# Why is the half-lithiated host stable at $U=2$ eV?

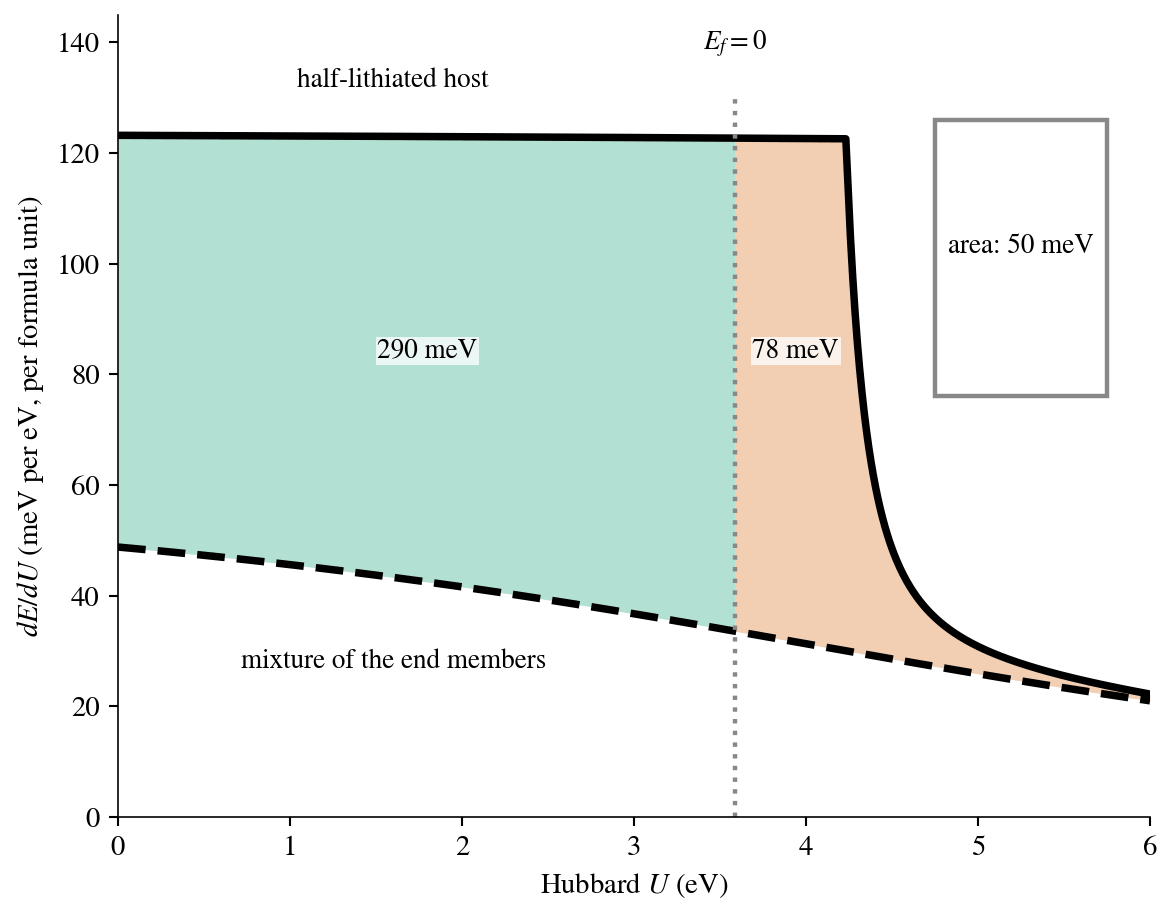

A battery host with half its lithium can stay as one phase or split into equal parts empty and full host. The lower energy wins at zero temperature. These curves come from a two-site model with round parameters, representing no particular material. They show how fast each energy rises with $U$, a penalty on partly filled metal $d$ orbitals.

Let $E_f$ be the energy of the half-lithiated host minus that of the mixture. Its slope is the vertical gap between the curves, so areas between them are changes in $E_f$.

**From the dotted line back to $U=2$ eV.** At the dotted line, $E_f=0$. Read the gap there and at $U=2$ eV: the two average about $85\pm2$ meV per eV. The strip is $1.6\pm0.05$ eV wide, so

$$E_f(2\ \text{eV})\approx-85\times1.6\approx-136\ \text{meV}$$

per formula unit. The reading errors add up to about 7 meV. The half-lithiated host is clearly stable here.

**From the dotted line on to $U=4$ eV.** This strip is only $0.4\pm0.05$ eV wide, with a gap of about $90\pm2$ meV per eV:

$$E_f(4\ \text{eV})\approx+90\times0.4=+36\ \text{meV},$$

give or take 5 meV. Now the mixture wins, and the reading error is too small to change the sign.

**What held the host together?** Common approximate density functionals make an electron shared between atoms too low in energy. The model includes this error, and $U=4$ eV cancels it exactly. At 2 eV, half of the error remains. It favours the half-lithiated host, whose metal sites share an electron, far more than the mixture, whose full half has completely filled $d$ orbitals.

The leftover error therefore lowers $E_f$ by about $136+36=172$ meV, more than the whole margin of stability. In this model, the host is stable at $U=2$ eV because the correction is unfinished.